# Nine problems on the decay of critical fluctuations

Dear colleague,

You want the rate $\Gamma(q)$ at which a fluctuation of wave number $q$ decays in sulfur hexafluoride 10 mK above its critical temperature $T_c$. I derive and examine this rate in eight problems, and in the ninth I evaluate it for a model of your cell.

The fluid is three-dimensional, uniform and in equilibrium at temperature $T$. Its order parameter $\psi(\mathbf r,t)$ is the deviation of the entropy per unit mass from its mean, at constant pressure. Sound is left out, so the velocity obeys $\nabla\cdot\mathbf v=0$ and the inertia is set by a constant mass density $\rho$. In a periodic box of volume $V$ I write

$$\psi_{\mathbf q}=V^{-1/2}\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}\,\psi(\mathbf r),$$

and likewise for $\mathbf v$. For large $V$ the sum $V^{-1}\sum_{\mathbf k}$ becomes $\int d^3k/(2\pi)^3$. Five premises fix the range of validity of the result.

**Premise 1: Gaussian statics.** The equilibrium weight is $\exp[-(F+\tfrac12\int\rho v^2\,d^3r)/k_BT]$, with

$$F=\frac{1}{2\chi_0}\int d^3r\,\left[\psi^2+\xi^2(\nabla\psi)^2\right].$$

Here $\chi_0$ is the susceptibility at zero wave number and $\xi$ is the correlation length.

**Premise 2: transport by the flow.** Molecular diffusion is left out, so $\partial_t\psi=-\nabla\cdot(\mathbf v\psi)$. The fluid feels the reaction force $\mu\nabla\psi$ per unit volume, with $\mu=\delta F/\delta\psi$. The power of this force equals the rate at which the flow lowers $F$, so the coupling conserves the exponent of the equilibrium weight.

**Premise 3: constant viscosity.** The velocity correlations are those of the linearised Navier–Stokes equation with thermal noise. The shear viscosity $\eta$ is independent of wave number and frequency, and any effect of the reaction force on these correlations is taken to be contained in it.

**Premise 4: factorisation.** In the memory function of $\psi$, a correlation of four fields is replaced by products of the equilibrium time correlations of two fields. This is the mode-coupling approximation.

**Premise 5: fast momentum.** The order parameter is treated as frozen during the life of a velocity fluctuation. Formally this is the limit $\rho\to0$ at fixed $\eta$.

## Problem 1. The static correlations

*Find $S_q=\langle|\psi_{\mathbf q}|^2\rangle$ and the correlation function $G(r)=\langle\psi(\mathbf r)\psi(0)\rangle$.*

**Solution.** In Fourier components the free energy is a sum of squares,

$$F=\frac12\sum_{\mathbf q}\frac{|\psi_{\mathbf q}|^2}{\chi_q},\qquad \chi_q=\frac{\chi_0}{1+q^2\xi^2},$$

where $\chi_q$ is the Ornstein–Zernike susceptibility. Since $\psi_{-\mathbf q}=\psi_{\mathbf q}^*$, each pair $\pm\mathbf q$ contributes $|\psi_{\mathbf q}|^2/\chi_q$ and holds two real variables. Equipartition gives the pair the mean value $k_BT$, so

$$S_q=\frac{S_0}{1+q^2\xi^2},\qquad S_0=k_BT\chi_0. \tag{1}$$

The function whose Fourier transform is $S_q$ is

$$G(r)=\frac{S_0}{4\pi\xi^2}\,\frac{e^{-r/\xi}}{r}. \tag{2}$$

To verify this, carry out the angular integral of the transform. What remains is $(S_0/q\xi^2)\int_0^\infty e^{-r/\xi}\sin qr\,dr$, which equals (1).

## Problem 2. The thermal flow

*Find the time correlation of the velocity and its integral over positive times.*

**Solution.** The fluid as a whole is at rest, so we need the modes with $\mathbf k\neq0$. Incompressibility makes $\mathbf v_{\mathbf k}$ perpendicular to $\mathbf k$. The projector $P_{ab}(\mathbf k)=\delta_{ab}-k_ak_b/k^2$ removes the pressure gradient from the equation of motion, and Premise 3 leaves the Langevin equation

$$\rho\,\dot{\mathbf v}_{\mathbf k}=-\eta k^2\mathbf v_{\mathbf k}+\mathbf f_{\mathbf k},\qquad \langle f_{\mathbf ka}(t)f^*_{\mathbf kb}(t')\rangle=2N_kP_{ab}\,\delta(t-t').$$

The noise strength $N_k$ is still to be fixed. With the viscous rate $\gamma_k=\eta k^2/\rho$, the stationary solution is

$$\mathbf v_{\mathbf k}(t)=\frac1\rho\int_{-\infty}^t e^{-\gamma_k(t-s)}\,\mathbf f_{\mathbf k}(s)\,ds,$$

and its equal-time correlation is $N_kP_{ab}/(\rho^2\gamma_k)$. Equipartition over the two transverse components requires this to be $(k_BT/\rho)P_{ab}$. Hence $N_k=k_BT\eta k^2$, which is the fluctuation–dissipation relation, and

$$\langle v_{\mathbf ka}(t)v^*_{\mathbf kb}(0)\rangle=\frac{k_BT}{\rho}\,P_{ab}(\mathbf k)\,e^{-\gamma_k|t|}. \tag{3}$$

The integral over $t>0$ is $k_BT\,P_{ab}/(\eta k^2)$, from which the mass density has cancelled.

## Problem 3. The flow in real space

*Evaluate the Oseen tensor*

$$O_{ab}(\mathbf r)=\int\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}\,\frac{P_{ab}(\mathbf k)}{\eta k^2}.$$

**Solution.** Rescaling $\mathbf k$ shows that $O_{ab}$ varies as $1/r$. Isotropy then leaves two constants,

$$O_{ab}=\alpha\,\frac{\delta_{ab}}{r}+\beta\,\frac{r_ar_b}{r^3}.$$

Because $\sum_ak_aP_{ab}=0$, the tensor has no divergence. Differentiation gives $\sum_a\partial_aO_{ab}=(\beta-\alpha)r_b/r^3$, so $\alpha=\beta$. The trace of $P$ is 2 and the inverse transform of $1/k^2$ is $1/(4\pi r)$, so $3\alpha+\beta=1/(2\pi\eta)$. Together these conditions give

$$O_{ab}(\mathbf r)=\frac{1}{8\pi\eta r}\left(\delta_{ab}+\frac{r_ar_b}{r^2}\right). \tag{4}$$

By Problem 2, $k_BT\,O_{ab}(\mathbf r)$ is the correlation of the velocities at two points a distance $\mathbf r$ apart, integrated over positive times.

## Problem 4. The mode-coupling integral

*Show that $C_q(t)=\langle\psi_{\mathbf q}(t)\psi^*_{\mathbf q}(0)\rangle$ decays exponentially, and express its rate as an integral.*

**Solution.** In Fourier components Premise 2 reads

$$\dot\psi_{\mathbf q}=R_{\mathbf q},\qquad R_{\mathbf q}=-\frac{i}{\sqrt V}\sum_{\mathbf k}(\mathbf q\cdot\mathbf v_{\mathbf k})\,\psi_{\mathbf q-\mathbf k}.$$

The quantity $R_{\mathbf q}$ is odd in the velocity and the equilibrium weight is even, so $\langle R_{\mathbf q}\psi^*_{\mathbf q}\rangle=0$. Mori's projection identity for fluctuations in equilibrium therefore has no instantaneous term:

$$\dot C_q(t)=-\int_0^tM_q(s)\,C_q(t-s)\,ds,\qquad M_q(t)=\frac{\langle R_{\mathbf q}(t)R^*_{\mathbf q}(0)\rangle}{S_q}.$$

In the memory function $M_q$, the force $R_{\mathbf q}(t)$ evolves with the dynamics from which $\psi_{\mathbf q}$ has been projected out.

Now apply Premise 4. Pairings of a velocity with an order parameter vanish, because in an isotropic fluid a transverse vector has no correlation with a scalar. The remaining pairing joins velocity to velocity and $\psi$ to $\psi$. With (3) and $p=|\mathbf q-\mathbf k|$ it gives

$$M_q(t)=\frac{k_BT}{\rho S_q}\int\frac{d^3k}{(2\pi)^3}\;\mathbf q\cdot P(\mathbf k)\cdot\mathbf q\;e^{-\gamma_kt}\,C_p(t).$$

By Premise 5 the memory has died out before $C_q$ changes, so $C_q(t-s)$ can be replaced by $C_q(t)$ and the upper limit by infinity. Then

$$C_q(t)=S_q\,e^{-\Gamma(q)t},\qquad \Gamma(q)=\int_0^\infty M_q(t)\,dt.$$

Inserting this exponential for $C_p$ yields

$$\Gamma(q)=\frac{k_BT}{\rho}\int\frac{d^3k}{(2\pi)^3}\,\frac{S_p}{S_q}\,\frac{\mathbf q\cdot P(\mathbf k)\cdot\mathbf q}{\gamma_k+\Gamma(p)}. \tag{5}$$

The product of $\rho$ and the last denominator is $\eta k^2+\rho\Gamma(p)$, and the limit of Premise 5 removes its second term:

$$\Gamma(q)=\frac{k_BT}{\eta}\int\frac{d^3k}{(2\pi)^3}\,\frac{S_p}{S_q}\,\frac{\mathbf q\cdot P(\mathbf k)\cdot\mathbf q}{k^2}. \tag{6}$$

The amplitude $\chi_0$ cancels in $S_p/S_q$, so you do not need it to predict the rate.

## Problem 5. The Kawasaki function

*Evaluate (6) in closed form, using the scaled wave number $x=q\xi$.*

**Solution.** The integral is a convolution of $S$ with $P/(\eta k^2)$. By the convolution theorem it is the transform of the product of (2) and (4):

$$\Gamma(q)=\frac{k_BT}{S_q}\int d^3r\;e^{-i\mathbf q\cdot\mathbf r}\,G(r)\;\mathbf q\cdot O(\mathbf r)\cdot\mathbf q. \tag{7}$$

Let $u$ be the cosine of the angle between $\mathbf q$ and $\mathbf r$. Then $\mathbf q\cdot O\cdot\mathbf q=q^2(1+u^2)/(8\pi\eta r)$ and $d^3r=2\pi r^2\,dr\,du$. The factor $r^2$ cancels the two factors $1/r$, so no cutoff at short distance is needed. The imaginary part is odd in $u$ and drops out, leaving

$$\Gamma(q)=\frac{k_BT\,q^2(1+x^2)}{16\pi\eta\xi^2}\int_{-1}^1du\,(1+u^2)\int_0^\infty dr\,e^{-r/\xi}\cos(qru).$$

The radial integral is $\xi/(1+x^2u^2)$. The integrand is then even in $u$, and

$$\Gamma(q)=\frac{k_BT\,q^2(1+x^2)}{8\pi\eta\xi}\int_0^1\frac{1+u^2}{1+x^2u^2}\,du. \tag{8}$$

Polynomial division turns the integrand into $x^{-2}+(1-x^{-2})/(1+x^2u^2)$, so

$$\int_0^1\frac{1+u^2}{1+x^2u^2}\,du=\frac{1}{x^2}+\frac{x^2-1}{x^3}\arctan x.$$

Put $q^2=x^2/\xi^2$ and use $(x^2+1)(x^2-1)=x^4-1$. The result is

$$\boxed{\Gamma(q)=\frac{k_BT}{6\pi\eta\xi^3}\,K(q\xi),\qquad K(x)=\frac34\left[1+x^2+\left(x^3-\frac1x\right)\arctan x\right]} \tag{9}$$

and $K$ is the Kawasaki function. Within the model, your rates at different temperatures and wave numbers fall on one curve when you plot $6\pi\eta\xi^3\Gamma/k_BT$ against $q\xi$.

## Problem 6. The two limits

*Find the rate for $q\xi\ll1$ and for $q\xi\gg1$.*

**Solution.** For small $x$ insert $\arctan x=x-x^3/3+x^5/5-x^7/7+\dots$ into (9). The constant terms cancel, and

$$K(x)=x^2+\tfrac35x^4-\tfrac17x^6+O(x^8).$$

Long waves therefore decay by diffusion:

$$\Gamma\simeq Dq^2,\qquad D=\frac{k_BT}{6\pi\eta\xi}\qquad(q\xi\ll1). \tag{10}$$

This is the Stokes–Einstein coefficient of a sphere of radius $\xi$ with a no-slip surface. Equation (7) shows where that radius comes from. The angular average of (4) is $\delta_{ab}/(6\pi\eta r)$, and at $q\to0$ it is averaged with the normalised weight $G\,d^3r/S_0=r\,e^{-r/\xi}dr/\xi^2$. The mean of $1/r$ with this weight is $1/\xi$. At fixed viscosity, $D$ thus tends to zero as $\xi$ diverges.

For large $x$ insert $\arctan x=\pi/2-1/x+1/(3x^3)-\dots$ instead. Now the terms in $x^2$ cancel, and

$$K(x)=\frac{3\pi}{8}x^3+1+O(1/x).$$

The leading power cancels the factor $\xi^{-3}$ in (9):

$$\Gamma\simeq\Gamma_\infty(q)=\frac{k_BT\,q^3}{16\eta}\qquad(q\xi\gg1). \tag{11}$$

The correlation length has dropped out, and the dynamic exponent of the model, defined by $\Gamma\propto q^z$ at the critical point, is $z=3$.

## Problem 7. The crossover

*Show that both limiting laws are lower bounds on $\Gamma$. Find the local exponent $z(x)=d\ln K/d\ln x$, and show that rates at two wave numbers determine $\xi$ and $\eta$.*

**Solution.** Comparison of (8) with (9) gives

$$\frac{\Gamma}{Dq^2}=\frac{K(x)}{x^2}=\frac34\int_0^1(1+u^2)\,\frac{1+x^2}{1+x^2u^2}\,du.$$

For $u<1$ the last fraction grows with $x$. Hence $K/x^2$ rises steadily from 1, and $\Gamma>Dq^2$ for $x>0$. Differentiating (9) gives

$$\frac{d}{dx}\,\frac{K(x)}{x^3}=-\frac{3\,(x-\arctan x)}{x^5}<0. \tag{12}$$

So $K/x^3$ falls steadily to $3\pi/8$, and $\Gamma>\Gamma_\infty$. At fixed $q$, $T$ and $\eta$, a growing correlation length slows the decay toward the floor (11).

The two limiting laws cross at $x_*=8/(3\pi)$, which is 0.849. The ratio of $\Gamma$ to the larger of them rises below $x_*$ and falls above it. Its maximum is therefore $K(x_*)/x_*^2$, equal to 1.38.

From (12) the local exponent is

$$z(x)=3-\frac{3\,(x-\arctan x)}{x\,K(x)}. \tag{13}$$

The subtracted term is three times the quotient of $(x-\arctan x)/x^3$ and $K/x^2$. The first of these equals $\int_0^1u^2\,du/(1+x^2u^2)$ and falls from $1/3$ to zero, while the second rises from 1. Thus $z$ rises steadily from 2 to 3.

A single smooth bend, centred near $x_*$, carries the rate from the diffusive law (10) to the critical law (11). The figure shows $\Gamma/(Dq^2)=K(x)/x^2$ against $x=q\xi$ on logarithmic axes, where its slope is $z-2$ and the two laws are the straight lines 1 and $3\pi x/8$. The curve stays above both lines and departs most from the larger of them where they cross, by the factor 1.38.

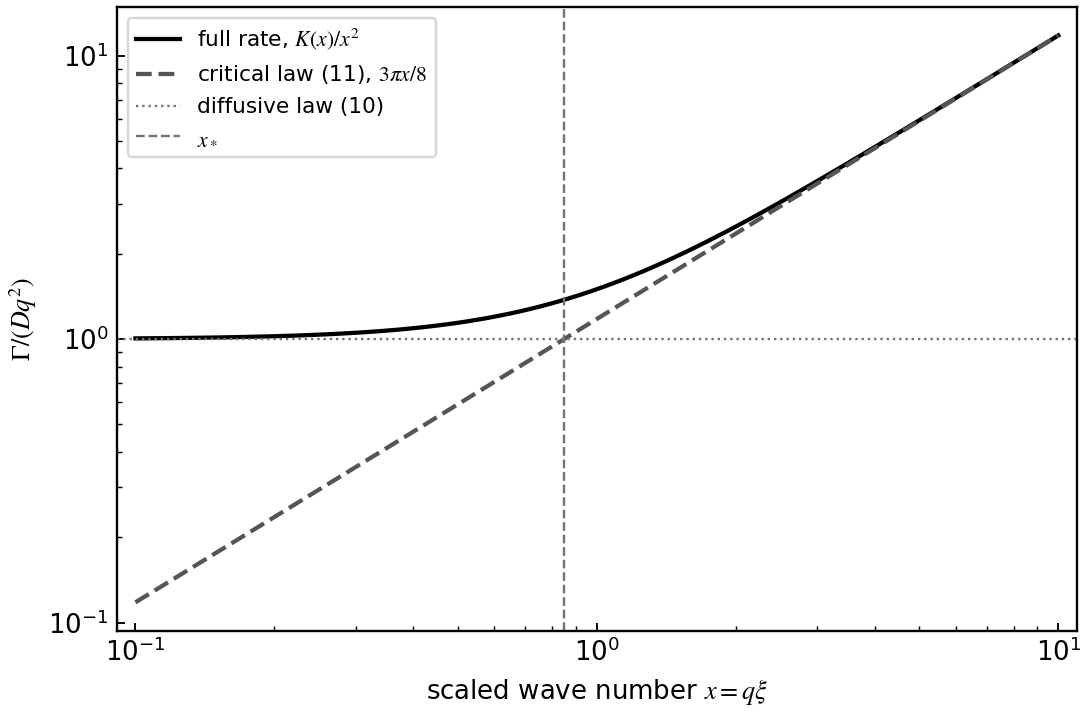

For $q_2>q_1$ the ratio $\Gamma(q_2)/\Gamma(q_1)=K(q_2\xi)/K(q_1\xi)$ is free of the viscosity. Its logarithmic derivative with respect to $\xi$ is $z(q_2\xi)-z(q_1\xi)$, which is positive. The ratio therefore climbs from $(q_2/q_1)^2$ to $(q_2/q_1)^3$ as $\xi$ grows. A reading between these bounds fixes one value of $\xi$, and either rate then gives you $\eta$ through (9).

## Problem 8. The small parameter of Premise 5

*Compare the decay rate with the viscous rate. Then find how much the diffusion coefficient changes when the term dropped from (5) is restored, with (9) used for that term.*

**Solution.** With $y=k\xi$, the ratio of the two rates at the same wave number is

$$\frac{\Gamma(k)}{\gamma_k}=\varepsilon\,\frac{K(y)}{y^2},\qquad \varepsilon=\frac{\rho D}{\eta}. \tag{14}$$

Let $q\to0$ in (5). Then $p\to k$, the ratio $S_p/S_q$ becomes $1/(1+y^2)$, and the angular average of $\mathbf q\cdot P\cdot\mathbf q$ is $2q^2/3$. The coefficient of $q^2$ is

$$D'=\frac{k_BT}{3\pi^2\eta\xi}\int_0^\infty\frac{dy}{(1+y^2)\,[1+\varepsilon K(y)/y^2]}.$$

At $\varepsilon=0$ the integral is $\pi/2$, and (10) is recovered without passing through real space. For $\varepsilon>0$ the coefficient is lower by the fraction

$$\delta=1-\frac{D'}{D}=\frac2\pi\int_0^\infty\frac{\varepsilon K(y)}{y^2+\varepsilon K(y)}\,\frac{dy}{1+y^2}. \tag{15}$$

The integrand is bounded by $1/(1+y^2)$ and tends to zero with $\varepsilon$ at each $y$. By dominated convergence, $\delta$ vanishes as $\varepsilon\to0$.

## Problem 9. Your sulfur hexafluoride cell

*The sample is at its critical density, a distance $\Delta T=T-T_c$ of 10 mK above the critical temperature. Represent it by a uniform model fluid with $\xi=\xi_0(\Delta T/T_c)^{-\nu}$ and the following assumed round parameters, all independent of temperature.*

| Assumed parameter | Value |
|---|---|
| Critical temperature $T_c$ | 320 K |
| Amplitude $\xi_0$ | 0.2 nm |
| Exponent $\nu$ | 0.63 |
| Viscosity $\eta$ | 4 × 10⁻⁵ Pa s |
| Mass density $\rho$ | 700 kg/m³ |
| Refractive index $n$ | 1.1 |

*Light of vacuum wavelength $\lambda$, equal to 633 nm, is scattered through angles $\theta$ of 10°, 30°, 90° and 150°, taken inside the fluid. Find the decay rates, the size of the term examined in Problem 8, and the effect of a temperature drift of 1 mK.*

**Solution.** All numbers below rest on the assumed parameters, so they belong to the model and are not data on sulfur hexafluoride. The reduced temperature $\Delta T/T_c$ is 3.13 × 10⁻⁵, and the correlation length is 138 nm. Equation (10) gives a diffusion coefficient of 4.25 × 10⁻¹¹ m²/s. The prefactor of $K$ in (9), which is $D/\xi^2$, is 2240 s⁻¹.

I take the light to be scattered once and the fluctuation of the refractive index to be proportional to $\psi$. The scattered field is then proportional to $\psi_{\mathbf q}$, with

$$q=\frac{4\pi n}{\lambda}\sin\frac\theta2.$$

Equations (9), (10), (11) and (13) give these values.

| $\theta$ | $q\xi$ | $K$ | $\Gamma$ (s⁻¹) | $Dq^2$ (s⁻¹) | $\Gamma_\infty$ (s⁻¹) | $z$ |
|---|---|---|---|---|---|---|
| 10° | 0.262 | 0.0716 | 160 | 154 | 47.6 | 2.08 |
| 30° | 0.779 | 0.802 | 1800 | 1360 | 1250 | 2.44 |
| 90° | 2.13 | 11.9 | 2.67 × 10⁴ | 1.01 × 10⁴ | 2.54 × 10⁴ | 2.88 |
| 150° | 2.91 | 29.6 | 6.63 × 10⁴ | 1.89 × 10⁴ | 6.48 × 10⁴ | 2.94 |

The first two angles lie below $x_*$ and the last two above it, so your angles span the crossover. At 10° the rate exceeds the diffusive law by 4.1 percent. At 90° it is 2.63 times $Dq^2$, and if you read that rate with (10) you would infer a correlation length of 52.3 nm in place of 138 nm. The same rate lies 5.0 percent above the floor (11).

The parameter $\varepsilon$ is 7.4 × 10⁻⁴. By (14) the ratio $\Gamma(q)/\gamma_q$ grows with angle and reaches 0.0026 at 150°. Numerical integration of (15) shows that the restored term lowers the diffusion coefficient by 0.42 percent.

For the drift, (9) gives $\partial\ln\Gamma/\partial\ln\xi=z-3$ at fixed $q$, $T$ and $\eta$. Adding the explicit factor $T$ and using $\xi\propto\Delta T^{-\nu}$, we have

$$\frac{d\ln\Gamma}{d\ln\Delta T}=\nu\,[3-z(q\xi)]+\frac{\Delta T}{T}.$$

To first order, a warming of 1 mK raises the rate by 5.8 percent at 10° and by 0.74 percent at 90°.

Finally, for a scattered field with Gaussian statistics, detected within one coherence area, the Siegert relation gives the correlation of the intensity $I$:

$$\frac{\langle I(t)I(0)\rangle}{\langle I\rangle^2}=1+e^{-2\Gamma(q)t}.$$

For the model fluid 10 mK above $T_c$, your correlator would therefore show a decay time $1/(2\Gamma)$ of 3.12 ms at 10° and of 0.0187 ms at 90°.